How does the diffuse structure of a water-like band respond when its recurrences change?

The question

I take a model of a water-like triatomic process gas with a dissociative band centred at an assumed wavelength λ = 128 nm. Part of the excited wavepacket returns periodically to its starting region before the molecule breaks apart. I want the sign and size of the change in spacing, contrast and width of the structure when I (1) weaken the returns, (2) double the moving mass, (3) shift the phase of the returns, (4) spread that phase over an ensemble, or (5) shorten the initial decay. The numbers belong to the model.

Premises and working formulas

Let φ be the wavepacket created on the upper surface and H the Hamiltonian there. I count H and the energy E from the band centre, hc/λ = 9.69 eV. For weak dipole absorption from a single initial level, the cross section is proportional to the photon energy times

S(E) = (1/2πħ) ∫ C(t) exp(iEt/ħ) dt, with C(t) = ⟨φ|exp(−iHt/ħ)|φ⟩,

integrated over all t. My premise is that each return is a copy of the initial pulse. In each period T its amplitude is multiplied by a, with 0 < a < 1, and its phase lags by a further δ:

C(t) = Σₙ a^|n| exp(−inδ) g(t − nT), with g(t) = exp(−t²/2τ²).

The sum runs over all integers, so C(−t) = C(t)*. Overlap of the pulses makes C(0) differ from 1 by at most 2a exp(−T²/2τ²)/(1 − a).

Shifting the time by nT in the nth term extracts a factor exp(inθ), where θ = ET/ħ − δ. Summing the two geometric series gives S = S₀P, with

S₀(E) = [τ/(ħ√(2π))] exp(−E²τ²/2ħ²),

P(θ) = 1 + 2 Σ_(n≥1) aⁿ cos nθ = (1 − a²)/(1 − 2a cos θ + a²).

The envelope S₀ has the full width at half maximum W = 2√(2 ln 2) ħ/τ. I define spacing, contrast and line width on P, the spectrum divided by its envelope. The mean of P over a period is 1.

The denominator of P equals (1 − a)² + 4a sin²(θ/2). Peaks of height (1 + a)/(1 − a) therefore lie at θ = 2πm, for integer m, and valleys of height (1 − a)/(1 + a) lie midway between them. The spacing Δ and the peak-to-valley ratio R, my measure of contrast, are

Δ = h/T, R = [(1 + a)/(1 − a)]².

P falls to half its peak height where sin(θ/2) = ±(1 − a)/(2√a). The full width at half maximum, with heights measured from zero, is

Γ = (4ħ/T) arcsin[(1 − a)/(2√a)].

This width exists for R ≥ 2, that is, a ≥ 3 − 2√2. As a → 1 it approaches 2ħ(1 − a)/(T√a).

I also define a loss rate k by a² = exp(−kT) and put x = kT/4. Then

R = coth²x, Γ = ħk arcsin(sinh x)/x.

The Poisson summation formula gives P = Σₘ 4x/[4x² + (θ − 2πm)²]. So P is a comb of overlapping Lorentzians, each of full width ħk in energy.

Reference case

I assume T = 40 fs, a = 0.4, τ = 4 fs and δ = 0. The bound on the normalisation error is 2.6 × 10⁻²². The spacing is Δ = 103 meV, or λ²Δ/(hc) = 1.37 nm to first order, under an envelope of width W = 387 meV. The contrast is R = 5.44. The width is Γ = 32.5 meV, against 31.2 meV from the a → 1 form and ħk = 30.2 meV for one Lorentzian.

1. Weaker returns at a fixed period

Reasoning. The timing is unchanged, so the peaks stay in place. A smaller a means a larger k, so each Lorentzian broadens and moves intensity into the valleys. I expect R to fall and Γ to rise.

Calculation. Differentiating at fixed T gives

∂ln R/∂ln a = 4a/(1 − a²),

∂ln Γ/∂ln a = −cosh x/[2√(1 − sinh²x) arcsin(sinh x)].

In the reference case these are 1.90 and −1.27. For a cut of 10 % in a, they predict to first order a fall of 19.0 % in R and a rise of 12.7 % in Γ. The full formulas give a fall of 17.1 % and a rise of 13.8 %.

2. A heavier moving atom

I assume that the mass M of the periodic motion grows by a factor of 2, to model replacing H by D. I treat the motion as classical and one-dimensional, with the same kinetic energy K(q) along its path. Then T = √(M/2) ∮ dq/√(K(q)) scales as √M. The period becomes 56.6 fs, and Δ falls by 29.3 % to 73.1 meV. Accompanying changes of τ or δ do not enter Δ, R or Γ. The contrast requires a further premise about the loss, and I try two.

(a) The loss per circuit is fixed.

Reasoning. With a unchanged, P is the same function of θ on a compressed energy scale. I expect the same contrast and narrower peaks.

Calculation. R stays at 5.44. Γ scales as 1/T and falls by 29.3 % to 23.0 meV.

(b) The loss per unit time is fixed.

Reasoning. The Lorentzians keep their width ħk but move closer together. Their overlap fills the valleys and lifts the flanks of each peak. I expect lower contrast and a larger Γ.

Calculation. Now x grows in proportion to T, and coth²x decreases. The function arcsin(sinh x) is convex and vanishes at x = 0, so its ratio to x increases, and Γ with it. The amplitude per return drops to 0.274. R falls by 43.5 % to 3.08, and Γ rises by 9.79 % to 35.7 meV. The same mass change thus moves Γ in opposite directions under the two premises.

The plot below shows S(E) and its envelope S₀ over the centre and high-energy side of the band, for the reference case and for the heavier atom under each premise, all with τ = 4 fs and δ = 0. Under both premises the spacing shrinks from 103 to 73.1 meV. With a fixed, the central peak keeps its reference height; with k fixed, the peaks are lower and the valleys shallower, so the spectrum stays closer to its envelope.

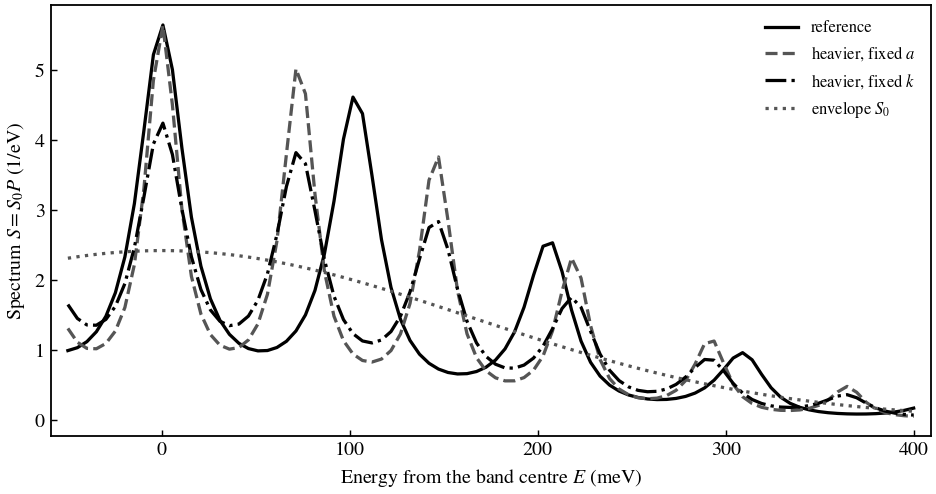

3. A larger phase lag

Reasoning. A stationary state of higher energy accumulates more phase lag per period. An added lag should therefore move the comb to higher energy and leave its shape intact.

Calculation. The peaks lie at Eₘ = (ħ/T)(2πm + δ). Raising δ from 0 to π/2 moves each up by Δ/4 = 25.8 meV, with Δ, R and Γ unchanged. The envelope stays in place, so at the band centre P drops from 2.33 to (1 − a²)/(1 + a²) = 0.724. The absorption there falls by 69.0 % without any change in k.

4. A spread of phases

I assume an ensemble of molecules with equal a, T and τ, whose comb positions ħδ/T have a Lorentzian distribution of full width w = 30 meV about zero.

Reasoning. Peaks of some molecules fall in the valleys of others. I expect lower contrast at the same spacing.

Calculation. The phase δ has a Lorentzian distribution of half width η = wT/2ħ. The average of exp(−inδ) is exp(−|n|η), so P keeps its form with

a → a exp(−η), or equivalently k → k + w/ħ.

Here η = 0.912, the effective amplitude is 0.161, and R falls by 64.9 % to 1.91. The contrast reaches R = 2 at

w = (2ħ/T) ln[a/(3 − 2√2)] = 27.9 meV.

My assumed spread exceeds this value. The valleys then stay above half the peak height, and Γ is undefined although P still oscillates.

5. A faster initial decay

Reasoning. The duration of one pulse sets the envelope, while the relation between successive pulses sets P. A shorter τ should put more peaks under a wider, lower envelope.

Calculation. Halving τ doubles W to 775 meV and halves S at the band centre. The number of spacings within the envelope width, W/Δ, rises from 3.75 to 7.50. Since P does not contain τ, the values of Δ, R and Γ stay the same.

What the responses let me infer

Inverting the working formulas gives

T = h/Δ, a = (√R − 1)/(√R + 1), k = −(2/T) ln a.

Spacing and contrast for two masses therefore distinguish a fixed loss per circuit, which preserves R, from a fixed loss rate, which preserves T⁻¹ ln a. At a single mass, spacing and contrast cannot distinguish change 1 from change 4, because both produce the same function P with a smaller a. For the ensemble of change 4, the inversion returns a decay time of 10.9 fs, while each molecule has 1/k = 21.8 fs. With a Lorentzian spread of unknown width, the decay time read from the contrast is a lower bound on that of the individual molecule.